\section*{The Bethe--Salpeter equation in pair space}

Take a closed-shell reference at zero temperature, with quasiparticles of unit weight and real energies $E_p$. Orbitals $i,j$ are occupied and $a,b$ are empty. Keep $n$ pairs $I=(ia)$, $J=(jb)$, with gaps $\Delta_I=E_a-E_i>0$ collected in a diagonal matrix $\Delta$. The bare interaction $v$ and the screened interaction $W$ are real, symmetric in their two positions and independent of frequency. The complex variable $\omega$ and the eigenvalues $\Omega$ are energies. A star conjugates each entry and a dagger denotes the adjoint. $M>0$ means Hermitian positive definite, and $M^{1/2}$ is then the positive root.

Let $(pq|v|p'q')$ be the interaction between the densities $\phi_p^*\phi_q$ and $\phi_{p'}^*\phi_{q'}$. The spin-singlet blocks are
\begin{equation}
\begin{aligned}
A_{IJ}&=\Delta_I\delta_{IJ}+2(ai|v|jb)-(ab|W|ji),\\
B_{IJ}&=2(ai|v|bj)-(aj|W|bi),
\end{aligned}
\label{eq:AB}
\end{equation}
so that $A^\dagger=A$ and $B^T=B$. Define the $2n\times2n$ matrices
\begin{equation}
M=\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix},\qquad
\eta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad
\tau=\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\end{equation}
They obey
\begin{equation}
M^\dagger=M,\qquad \tau M^*\tau=M,\qquad \tau\eta\tau=-\eta .
\label{eq:sym}
\end{equation}
The free pair propagator is $L_0=\mathrm{diag}[(\omega-\Delta)^{-1},-(\omega+\Delta)^{-1}]$ and the kernel is $\Xi=M-\mathrm{diag}(\Delta,\Delta)$. The Bethe--Salpeter equation $L=L_0+L_0\Xi L$ gives $L^{-1}=L_0^{-1}-\Xi$, that is
\begin{equation}
L(\omega)=(\omega\eta-M)^{-1}=(\omega-H)^{-1}\eta,\qquad H=\eta M .
\label{eq:L}
\end{equation}
The poles of $L$ are the eigenvalues in
\begin{equation}
Hu=\Omega u,\qquad u=\begin{pmatrix}X\\Y\end{pmatrix}.
\label{eq:eig}
\end{equation}
Since $H^\dagger=M\eta=\eta H\eta$, the matrix $H$ is pseudo-Hermitian with metric $\eta$.

For real $A$ and $B$ put $P=A+B$, $K=A-B$, $S=X+Y$ and $T=X-Y$. Then
\begin{equation}
O=\frac{1}{\sqrt2}\begin{pmatrix}1&1\\1&-1\end{pmatrix}=O^{-1},\qquad
OMO=\begin{pmatrix}P&0\\0&K\end{pmatrix},\qquad O\eta O=\tau .
\label{eq:O}
\end{equation}
In this case $M>0$ is equivalent to $P>0$ together with $K>0$.

\section*{The result}

(a) The eigenvalues of $H$ are paired as $(\Omega,-\Omega^*)$. The partner of $u$ is $\bar u=\tau u^*$, with upper block $Y^*$ and lower block $X^*$.

(b) If $M>0$, the eigenvalues are $\pm\Omega_s$ with $\Omega_s>0$, $s=1,\dots,n$. The positive modes can be chosen so that
\begin{equation}
u_s^\dagger\eta u_t=X_s^\dagger X_t-Y_s^\dagger Y_t=\delta_{st},
\label{eq:norm}
\end{equation}
and then
\begin{equation}
L(\omega)=\sum_{s=1}^n\left[\frac{u_su_s^\dagger}{\omega-\Omega_s}-\frac{\bar u_s\bar u_s^\dagger}{\omega+\Omega_s}\right].
\label{eq:spec}
\end{equation}

(c) If $A$ and $B$ are real and $A-B>0$, the squared eigenvalues of $H$ follow from the real symmetric $n\times n$ problem
\begin{equation}
CZ_s=\Omega_s^2Z_s,\qquad C=(A-B)^{1/2}(A+B)(A-B)^{1/2},\qquad Z_s^TZ_t=\delta_{st}.
\label{eq:half}
\end{equation}
If also $A+B>0$, the modes normalised by \eqref{eq:norm} are
\begin{equation}
\begin{aligned}
X_s+Y_s&=\Omega_s^{-1/2}(A-B)^{1/2}Z_s,\\
X_s-Y_s&=\Omega_s^{1/2}(A-B)^{-1/2}Z_s .
\end{aligned}
\label{eq:back}
\end{equation}

\section*{First derivation: similarity transformations}

\subsection*{Pairing and orthogonality}

From \eqref{eq:sym}, $\tau H^*\tau=-H$. Conjugate \eqref{eq:eig} and multiply by $\tau$:
\begin{equation}
H\bar u=-\Omega^*\bar u .
\end{equation}
This is (a). For two eigenvectors $u$, $u'$ with eigenvalues $\Omega$, $\Omega'$, evaluate $u^\dagger Mu'$ by applying $Mu=\Omega\eta u$ to either side:
\begin{equation}
(\Omega'-\Omega^*)\,u^\dagger\eta u'=0 .
\label{eq:orth}
\end{equation}
Modes with different real eigenvalues are therefore $\eta$-orthogonal. A mode with a non-real eigenvalue has $u^\dagger\eta u=0$.

\subsection*{Real spectrum and norm}

Let $M>0$ and define
\begin{equation}
h=M^{1/2}HM^{-1/2}=M^{1/2}\eta M^{1/2}.
\end{equation}
The matrix $h$ is Hermitian and similar to $H$, so $H$ is diagonalisable with real eigenvalues. It is also congruent to $\eta$. By Sylvester's law of inertia it has $n$ positive and $n$ negative eigenvalues.

Take orthonormal eigenvectors $w_s$ of $h$ for the positive eigenvalues $\Omega_s$, and set $u_s=\Omega_s^{1/2}M^{-1/2}w_s$. These vectors solve \eqref{eq:eig}. Because $M^{-1/2}\eta M^{-1/2}=h^{-1}$,
\begin{equation}
u_s^\dagger\eta u_t=(\Omega_s\Omega_t)^{1/2}\,w_s^\dagger h^{-1}w_t=\delta_{st},
\end{equation}
which is \eqref{eq:norm}. The partners have $\bar u_s^\dagger\eta\bar u_t=-\delta_{st}$ by \eqref{eq:sym}, and $u_s^\dagger\eta\bar u_t=0$ by \eqref{eq:orth}.

Collect $u_1,\dots,u_n,\bar u_1,\dots,\bar u_n$ as the columns of $V$, and their eigenvalues in the diagonal matrix $\Lambda$. Then $V^\dagger\eta V=\eta$, so $V^{-1}=\eta V^\dagger\eta$. Inserting $H=V\Lambda V^{-1}$ in \eqref{eq:L} gives
\begin{equation}
L(\omega)=V(\omega-\Lambda)^{-1}\eta V^\dagger .
\end{equation}
Written out column by column, this is \eqref{eq:spec}, and (b) is proved.

\subsection*{Reduction to half size}

For real blocks, \eqref{eq:eig} reads $AX+BY=\Omega X$ and $BX+AY=-\Omega Y$. Add and subtract:
\begin{equation}
PS=\Omega T,\qquad KT=\Omega S .
\label{eq:ST}
\end{equation}
Eliminating $T$ gives $KPS=\Omega^2S$. For $K>0$ the similarity transformation $K^{-1/2}(KP)K^{1/2}=C$ makes this problem symmetric, which is \eqref{eq:half}.

Let also $P>0$. Then $C>0$, since $C$ is congruent to $P$, and each $\Omega_s$ can be taken positive. With a constant $c_s>0$ set
\begin{equation}
S_s=c_sK^{1/2}Z_s,\qquad T_s=c_s\Omega_sK^{-1/2}Z_s .
\end{equation}
The second equation of \eqref{eq:ST} holds by construction. The first holds because $PS_s=c_sK^{-1/2}CZ_s=\Omega_sT_s$. The norm is
\begin{equation}
X_s^TX_t-Y_s^TY_t=\tfrac12\left(S_s^TT_t+T_s^TS_t\right)=c_s^2\,\Omega_s\,\delta_{st}.
\end{equation}
Equation \eqref{eq:norm} requires $c_s=\Omega_s^{-1/2}$, which gives \eqref{eq:back} and completes (c).

\section*{Second derivation: poles and residues of the propagator}

\subsection*{Reflection symmetries}

Equation \eqref{eq:sym} gives $\tau(\omega\eta-M)^*\tau=-\omega^*\eta-M$ and $(\omega\eta-M)^\dagger=\omega^*\eta-M$. Invert both:
\begin{equation}
L(-\omega^*)=\tau L(\omega)^*\tau,\qquad L(\omega^*)=L(\omega)^\dagger .
\label{eq:refl}
\end{equation}
A pole at $\Omega$ thus implies a pole at $-\Omega^*$. A null vector $u$ of $L^{-1}(\Omega)$ goes into the null vector $\tau u^*$ of $L^{-1}(-\Omega^*)$. This is (a).

\subsection*{The poles are real and simple}

Let $M>0$, with smallest eigenvalue $\mu$. For any vector $\xi$ and non-real $\omega$,
\begin{equation}
\mathrm{Im}\left[\xi^\dagger\left(\eta-\frac{M}{\omega}\right)\xi\right]=\frac{\mathrm{Im}\,\omega}{|\omega|^2}\,\xi^\dagger M\xi .
\end{equation}
The Cauchy--Schwarz inequality then gives $\|(\eta-M/\omega)\xi\|\ge\mu\,|\mathrm{Im}\,\omega|\,\|\xi\|/|\omega|^2$. Since $L^{-1}=\omega(\eta-M/\omega)$, the operator norm obeys
\begin{equation}
\|L(\omega)\|\le\frac{|\omega|}{\mu\,|\mathrm{Im}\,\omega|}.
\end{equation}
Hence $L$ has no pole off the real axis. On a vertical approach to a real pole the bound grows as $1/|\mathrm{Im}\,\omega|$, so the pole is simple. The origin is regular, because $L(0)=-M^{-1}$.

$L$ is rational and behaves as $\eta/\omega$ at large $\omega$. Its partial fractions are therefore
\begin{equation}
L(\omega)=\sum_\alpha\frac{\Gamma_\alpha}{\omega-\omega_\alpha},\qquad \sum_\alpha\Gamma_\alpha=\eta ,
\label{eq:pf}
\end{equation}
with distinct real $\omega_\alpha\ne0$. By \eqref{eq:refl} each $\Gamma_\alpha$ is Hermitian, and the residue at $-\omega_\alpha$ is $-\tau\Gamma_\alpha^*\tau$.

\subsection*{The residues fix the norm}

Since $L^{-1}$ is linear in $\omega$,
\begin{equation}
L(\omega)-L(\omega')=(\omega'-\omega)\,L(\omega)\,\eta\,L(\omega').
\end{equation}
The residue at $\omega=\omega_\alpha$ gives $\Gamma_\alpha\eta L(\omega')=\Gamma_\alpha/(\omega'-\omega_\alpha)$. Take the residue of this at $\omega'=\omega_\beta$, and also the residue of $(\omega\eta-M)L=1$ at $\omega_\alpha$:
\begin{equation}
\Gamma_\alpha\eta\Gamma_\beta=\delta_{\alpha\beta}\Gamma_\alpha,\qquad M\Gamma_\alpha=\omega_\alpha\eta\Gamma_\alpha .
\label{eq:res}
\end{equation}
Together these give $\Gamma_\alpha=\Gamma_\alpha M\Gamma_\alpha/\omega_\alpha$. The residue at a positive pole is thus positive semidefinite. It factors as $\Gamma_\alpha=U_\alpha U_\alpha^\dagger$, where $U_\alpha$ has $r_\alpha=\mathrm{rank}\,\Gamma_\alpha$ independent columns. Such a matrix has a left inverse, so for positive poles \eqref{eq:res} reduces to
\begin{equation}
U_\alpha^\dagger\eta U_\beta=\delta_{\alpha\beta}\,1,\qquad HU_\alpha=\omega_\alpha U_\alpha .
\end{equation}
The columns are eigenvectors $u_s$ obeying \eqref{eq:norm}, and \eqref{eq:pf} becomes \eqref{eq:spec}.

To count them, multiply the sum of residues in \eqref{eq:pf} by $\eta$ and take the trace. A positive pole contributes $r_\alpha$ and its partner contributes $r_\alpha$ again, while the total is $2n$. There are therefore $n$ positive modes, and (b) is proved.

\subsection*{The half-size propagator}

For real blocks, define $g=OLO$. By \eqref{eq:O} its first block column satisfies
\begin{equation}
-Pg_{11}+\omega g_{21}=1,\qquad \omega g_{11}-Kg_{21}=0 .
\label{eq:col}
\end{equation}
For $K>0$, elimination of $g_{21}$ gives the inverse of a Schur complement,
\begin{equation}
g_{11}=(\omega^2K^{-1}-P)^{-1}=K^{1/2}(\omega^2-C)^{-1}K^{1/2}.
\label{eq:schur}
\end{equation}
The same complement gives
\begin{equation}
\det(\omega\eta-M)=\det(-K)\det(\omega^2K^{-1}-P)=(-1)^n\det(\omega^2-C),
\end{equation}
so the squared poles are the eigenvalues of $C$.

Let also $P>0$, so that \eqref{eq:spec} holds. $L$ is real on the real axis, so the residues are real and the $u_s$ can be taken real. The vector $\sqrt2\,Ou_s$ has blocks $S_s,T_s$, and $\sqrt2\,O\bar u_s$ has blocks $S_s,-T_s$. Hence
\begin{equation}
g_{11}=\sum_s\frac{\Omega_sS_sS_s^T}{\omega^2-\Omega_s^2},\qquad
g_{21}=\sum_s\frac{\omega\,T_sS_s^T}{\omega^2-\Omega_s^2}.
\label{eq:g}
\end{equation}
Define $Z_s=\Omega_s^{1/2}K^{-1/2}S_s$. Comparison with \eqref{eq:schur} gives
\begin{equation}
(\omega^2-C)^{-1}=\sum_s\frac{Z_sZ_s^T}{\omega^2-\Omega_s^2}.
\end{equation}
Expand at large $\omega$. Order $\omega^{-2}$ gives $\sum_sZ_sZ_s^T=1$, so the $n$ vectors $Z_s$ are orthonormal. Order $\omega^{-4}$ gives $C=\sum_s\Omega_s^2Z_sZ_s^T$, which is \eqref{eq:half}. The definition of $Z_s$ is the first line of \eqref{eq:back}.

Finally insert \eqref{eq:g} in the second equation of \eqref{eq:col}. The $S_s$ are linearly independent, so $KT_s=\Omega_sS_s$. This is the second line of \eqref{eq:back} and completes (c).

\section*{Example: dipole modes of an eight-electron jellium sphere}

Model a doped semiconductor nanocrystal by eight electrons in one isotropic parabolic band, with the donor charge smeared into a jellium. Take the total one-particle potential to be a hard spherical well. The assumed parameters are the radius $R=5$ nm, the effective mass $m=0.4\,m_e$ and a dielectric constant $\varepsilon=10$, the same inside and outside. All numbers below belong to this model.

The levels are $\hbar^2k^2/(2mR^2)$, where $k$ is a zero of the spherical Bessel function $j_l$:
\begin{equation}
k_{1s}=\pi,\qquad k_{1p}=4.493,\qquad k_{1d}=5.763,\qquad k_{2s}=2\pi .
\end{equation}
The shells $1s$ and $1p$ are full. Use real orbitals, and keep the transitions $1p\to1d$ ($I=1$) and $1p\to2s$ ($I=2$).

Set $W=0$ and take the separable interaction $v=\kappa zz'$, with $\kappa=e^2/(4\pi\varepsilon_0\varepsilon R^3)$. With this choice, $\kappa(\sum_jz_j)^2/2$ is the electrostatic energy of a uniformly polarised sphere carrying the dipole moment of the electrons. In each transition, the normalised combination of pairs with coefficients proportional to $\langle a|z|i\rangle$ couples through $v$. Combinations orthogonal to it have no dipole element and decouple, so $n=2$.

Between shells $k$ and $k'$ whose angular momenta differ by one, the radial integral of $r$ has magnitude $4Rkk'/(k'^2-k^2)^2$. The squared angular factors sum to $l_>/3$, where $l_>$ is the larger angular momentum. With a factor $\sqrt2$ for the singlet, the dipole elements are
\begin{equation}
d_I=\sqrt{\frac{2l_>}{3}}\;\frac{4Rkk'}{(k'^2-k^2)^2}.
\end{equation}
This gives $d_1=3.52$ nm and $d_2=1.24$ nm, at gaps $\Delta_1=49.6$ meV and $\Delta_2=73.5$ meV.

Equation \eqref{eq:AB} becomes $A=\Delta+\kappa dd^T$ and $B=\kappa dd^T$. Both $K=\Delta$ and $P=\Delta+2\kappa dd^T$ are positive definite, and
\begin{equation}
\begin{aligned}
C_{IJ}&=\Delta_I^2\delta_{IJ}+2\kappa\sqrt{\Delta_I\Delta_J}\,d_Id_J,\\
\Omega_{1,2}^2&=\tfrac12(C_{11}+C_{22})\mp\sqrt{\tfrac14(C_{22}-C_{11})^2+C_{12}^2}.
\end{aligned}
\end{equation}
The eigenvectors are $Z_1=(\cos\theta,-\sin\theta)^T$ and $Z_2=(\sin\theta,\cos\theta)^T$. Here $\tan2\theta=2C_{12}/(C_{22}-C_{11})$, so $\theta=0.300$ rad. Equation \eqref{eq:back} gives $X_s$ and $Y_s$. Define the oscillator strengths by $f_s=2m\Omega_s(d^TS_s)^2/\hbar^2$.
\begin{center}
\begin{tabular}{ccccc}
$s$ & $\Omega_s$ (meV) & $X_s^TX_s$ & $Y_s^TY_s$ & $f_s$\\
\hline
1 & 60.8 & 1.0102 & 0.0102 & 4.447\\
2 & 76.5 & 1.0045 & 0.0045 & 3.211
\end{tabular}
\end{center}
Equation \eqref{eq:back} and the completeness of the $Z_s$ give $\sum_s\Omega_sS_sS_s^T=K$. Therefore
\begin{equation}
\sum_sf_s=\frac{2m}{\hbar^2}\sum_I\Delta_Id_I^2=7.657,
\end{equation}
independent of $\kappa$. At $\kappa=0$ the two strengths are 6.472 and 1.185. The interaction raises both energies and moves strength to the upper mode, while the sum stays fixed.

The two strengths cross at $\varepsilon=8.3$, below which the upper mode is the brighter one. The figure shows $f_1$, $f_2$ and their sum against $\varepsilon$ at fixed $R=5$ nm and $m=0.4\,m_e$, so that only $\kappa\propto1/\varepsilon$ changes. At large $\varepsilon$ the strengths approach their values at $\kappa=0$, and the sum is 7.657 throughout.

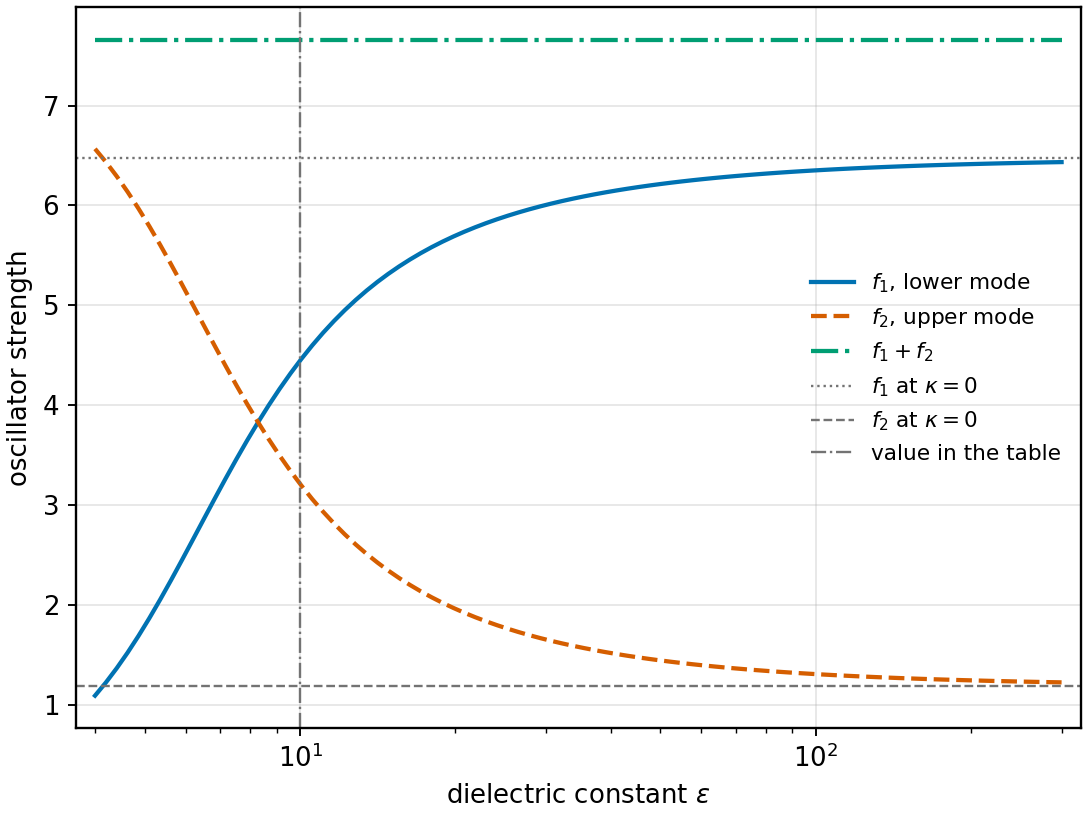

\section*{What each route assumes}

\paragraph{Both routes.} They use a finite pair space, a frequency-independent kernel and the symmetries \eqref{eq:sym}. Part (a) needs no positivity, but it does need $\tau M^*\tau=M$. The Hermitian matrix $M=\mathrm{diag}(1,2)$ lacks this symmetry, and $H$ then has the unpaired eigenvalues $1$ and $-2$. Part (b) adds $M>0$. Part (c) uses real blocks and $K>0$ for the eigenvalues, and $P>0$ as well for the normalised modes.

\paragraph{The first route.} It starts from the eigenvalue problem \eqref{eq:eig}. It uses the spectral theorem and Sylvester's law, and $M>0$ enters through the existence of $M^{\pm1/2}$. It proves that $u^\dagger\eta u$ has the sign of $\Omega$. The magnitude one is a choice of scale, under which \eqref{eq:spec} then follows.

\paragraph{The second route.} It starts from the propagator \eqref{eq:L} and uses partial fractions. It takes no square root of $M$, and $M>0$ enters through the bound on $L$ and the sign of the residues. The amplitudes are defined as factors of the residues, so the magnitude one is a result. It comes from $dL^{-1}/d\omega=\eta$. For a matrix $M(\omega)$ analytic at a simple pole $\Omega$ of $L$, the double pole of $dL/d\omega=-L(\eta-dM/d\omega)L$ gives instead
\begin{equation}
\Gamma\left(\eta-\left.\frac{dM}{d\omega}\right|_{\Omega}\right)\Gamma=\Gamma .
\end{equation}

\paragraph{The positivity premise.} For one pair with real $A$ and $B$, $\Omega^2=KP$. Three cases show that $M>0$ cannot be dropped from (b).
\begin{itemize}
\item $K>0$, $P<0$: the eigenvalues are imaginary and each is its own partner $-\Omega^*$. By \eqref{eq:orth} the norm vanishes.
\item $K>0$, $P=0$: here $H\ne0$ and $H^2=0$. Thus $H$ is not diagonalisable, and $L=(1/\omega+H/\omega^2)\eta$ has a double pole.
\item $A<0$, $B=0$: the spectrum is real, but the positive eigenvalue $-A$ has $X=0$. Its norm $X^\dagger X-Y^\dagger Y$ is negative.
\end{itemize}